Precursor-mediated sticking of dichlorosilane

A SiH₂Cl₂ molecule that is trapped in a mobile, weakly bound state can search the surface for a free site before it leaves. The sticking probability S is the fraction of incident molecules that end up chemisorbed. We solve for S on a cluster of a few sites, obtain the general formula as the limit of fast hopping, and evaluate both for a model of a beam on initially clean Si(100) at 300 K.

Premises

1. The surface consists of equivalent sites. A site is the patch that the fragments of one chemisorbed molecule fill. A fraction θ < 1 of the sites is blocked and the rest are free. The fragments neither move nor desorb.

2. A molecule lands on each site with equal probability. With probability α it is trapped in the physisorbed state, called the precursor; otherwise it is reflected. α is the same over free and blocked sites and does not depend on the surface temperature T.

3. There is one precursor at a time, so θ is fixed during its life.

4. The precursor undergoes independent first-order processes. It desorbs from any site at rate kd, reacts irreversibly on a free site at rate ka, and hops to each neighbouring site at rate w.

5. The rates have the Arrhenius form, with constant prefactors and with barriers measured from the bottom of the precursor well (kB is Boltzmann's constant):

   kd = νd exp(−Ed/kBT),  ka = νa exp(−Ea/kBT),  w = νw exp(−Ew/kBT).

The smallest model

Take N sites, each a neighbour of all the others, with n of them blocked, so θ = n/N. N = 2 is the smallest cluster that holds both a free and a blocked site. N = 3 is a ring and has two intermediate coverages; we use it for the numbers.

Define h = Nw. A precursor on a free site moves to a blocked one at rate nw = hθ. A precursor on a blocked site moves to a free one at rate (N − n)w = h(1 − θ). Hops between sites of the same kind do not change its prospects, so the problem has two states.

Let pF and pB be the probabilities of eventual reaction, starting from a free and from a blocked site. Each process comes first with a probability equal to its rate divided by the total rate. Summing over the first event gives

   (ka + kd + hθ) pF = ka + hθ pB,
   [kd + h(1 − θ)] pB = h(1 − θ) pF.   (1)

Eliminating pB and substituting back gives

   pF = ka [kd + h(1 − θ)]/D,  pB = ka h(1 − θ)/D,
   D = ka [kd + h(1 − θ)] + kd (h + kd).

Averaging over the landing site, S = α[(1 − θ)pF + θpB] = α ka(1 − θ)(h + kd)/D. Division of numerator and denominator by h + kd yields the closed form

   S = α ka(1 − θ) / [ka(1 − θ) + kd + θ ka kd/(h + kd)].   (2)

On the clean surface hopping drops out, leaving S₀ = α ka/(ka + kd).

Comparison with the general statement

For h → ∞ the last term in the denominator of (2) vanishes:

   S∞ = α ka(1 − θ) / [ka(1 − θ) + kd].   (3)

This is α times the branching ratio of a single state that reacts at rate ka(1 − θ) or desorbs at rate kd.

Equation (3) holds as the fast-hopping limit on any finite connected network of sites. Let fᵢ be 1 on a free site and 0 on a blocked one, and let pᵢ be the probability of reaction starting from site i. The first-event argument gives

   (kd + ka fᵢ) pᵢ + w Σⱼ (pᵢ − pⱼ) = ka fᵢ,   (4)

where j runs over the neighbours of i. When (4) is summed over all sites, the hopping terms cancel in pairs:

   kd Σᵢ pᵢ + ka Σᵢ fᵢ pᵢ = ka Σᵢ fᵢ.

Since each pᵢ lies between 0 and 1, (4) forces Σⱼ (pᵢ − pⱼ) → 0 as w → ∞. On a connected network the pᵢ then approach a common value p. The summed equation becomes [kd + ka(1 − θ)]p = ka(1 − θ), and S = αp is (3), whatever the arrangement of the blocked sites.

For the cluster, dividing (3) by (2) gives the effect of a finite hopping rate:

   S∞/S − 1 = θ ka kd / {(h + kd)[ka(1 − θ) + kd]} ≤ θ kd/[h(1 − θ)].   (5)

Thus (3) is an upper bound on (2). The two agree closely when h(1 − θ) ≫ kd, that is, when a precursor on a blocked site reaches a free one well before it would desorb.

Dependence on coverage

Dividing (2) by S₀ gives

   S/S₀ = (1 − θ)/(1 − θ + Kθ),
   K = [kd/(ka + kd)] × [1 + ka/(h + kd)].   (6)

An immobile precursor (h = 0) has K = 1, so S = S₀(1 − θ) however large ka/kd is. A plateau in S therefore requires mobility. With fast hopping K falls to K∞ = kd/(ka + kd), and the fractional loss of sticking is

   1 − S∞/S₀ = θ kd/[ka(1 − θ) + kd].   (7)

This is smaller than kd/[ka(1 − θ)], so sticking stays flat while ka(1 − θ) ≫ kd. On a network large enough for θ to be treated as continuous, define the end of the plateau, θp, as the coverage at which S∞ has lost one tenth of S₀. Equation (6) gives θp = 1/(1 + 9·K∞).

Dependence on temperature

The reciprocal of (2) is

   α/S = 1 + kd/[ka(1 − θ)] + [θ/(1 − θ)] kd/(h + kd).

Differentiating at fixed θ with the rates of premise 5,

   kBT² d(α/S)/dT = (Ed − Ea) kd/[ka(1 − θ)] + (Ed − Ew) [θ/(1 − θ)] h kd/(h + kd)².   (8)

The second term vanishes on the clean surface and for h → ∞. In both cases

   d ln S/dT = −(1 − S/α)(Ed − Ea)/(kBT²).   (9)

Sticking then falls on heating if Ed > Ea, is constant if Ed = Ea, and rises if Ed < Ea. For Ed > Ea the reaction speeds up on heating, but desorption speeds up by a larger factor. At finite h and θ > 0, (8) shows that Ed > Ea together with Ed ≥ Ew is sufficient for a fall.

If Ed > Ea and νd > νa, the rates kd and ka cross, and S₀ = α/2, at

   T* = (Ed − Ea)/[kB ln(νd/νa)].

Numbers for the model beam

All of the following parameters are assumed, so the results belong to the model and are not data on SiH₂Cl₂ or Si(100):

   trapping:    α = 0.8
   desorption:  Ed = 0.35 eV,  νd = 1.0 × 10¹³ s⁻¹
   reaction:    Ea = 0.20 eV,  νa = 1.0 × 10¹² s⁻¹
   hopping:     Ew = 0.15 eV,  νw = 1.0 × 10¹² s⁻¹

At 300 K they give kd = 1.32 × 10⁷ s⁻¹, ka = 4.37 × 10⁸ s⁻¹ and, for the three-site ring, h = 9.06 × 10⁹ s⁻¹. The sticking probabilities are:

   θ      ring, eq. (2)    general, eq. (3)    immobile, h = 0
   0      0.7765           0.7765              0.7765
   1/3    0.7648           0.7653              0.5177
   2/3    0.7316           0.7335              0.2588

With two of its three sites blocked, the ring has lost 5.8% of its clean-surface sticking, while the immobile precursor has lost two thirds. At this coverage the general formula exceeds the ring's value by 0.27%, as given by (5).

At finite w the arrangement of the sites matters. Solving (4) for a ring of 12 sites with nearest-neighbour hops and 8 consecutive sites blocked, again θ = 2/3, gives S = 0.7176. This lies below the three-site value, and it tends to the same limit, 0.7335, as w grows.

Heating the surface at fixed coverage gives:

   T (K)    ka/kd    S₀       ring, θ = 2/3    θp
   300      33.1     0.777    0.732            0.791
   450      4.79     0.662    0.481            0.391
   600      1.82     0.516    0.288            0.239

S₀ reaches α/2 at T* = 756 K. At 300 K, (9) gives a relative fall of S₀ of 0.057% per kelvin.

One quantity enters both this slope and the width of the plateau: K∞ = 1 − S₀/α, the probability that a precursor on the clean surface desorbs, which is 0.0293 at 300 K. For Ed > Ea it grows on heating, so the initial sticking falls and the plateau narrows together.

The plot below shows the fast-hopping result (3) against θ for the model beam at 300, 450 and 600 K, with the three-site ring's values at θ = 2/3 as points on or just below the curves. At 300 K, S∞ stays within one tenth of S₀ up to θp = 0.791, far above the straight line S₀(1 − θ) of an immobile precursor. At 600 K the curve starts lower and has already lost one tenth at θp = 0.239.

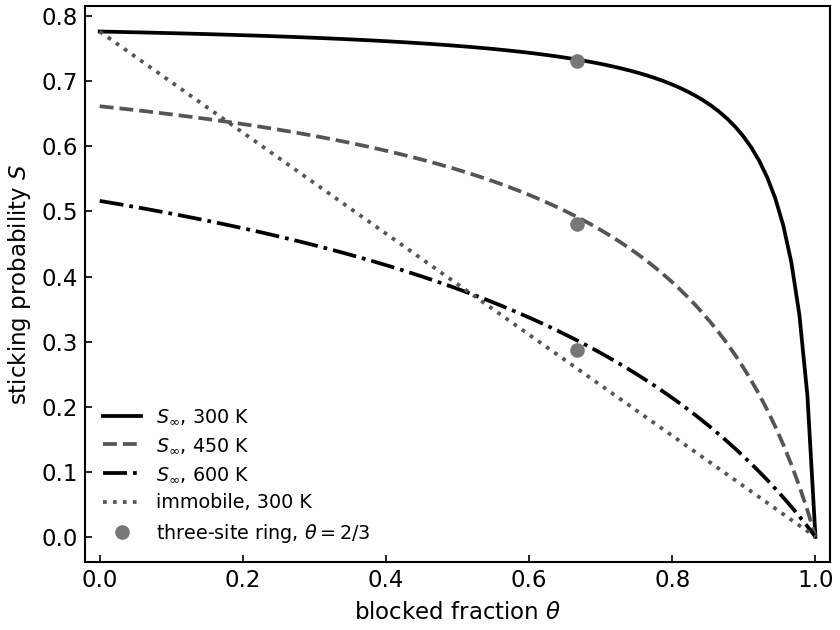

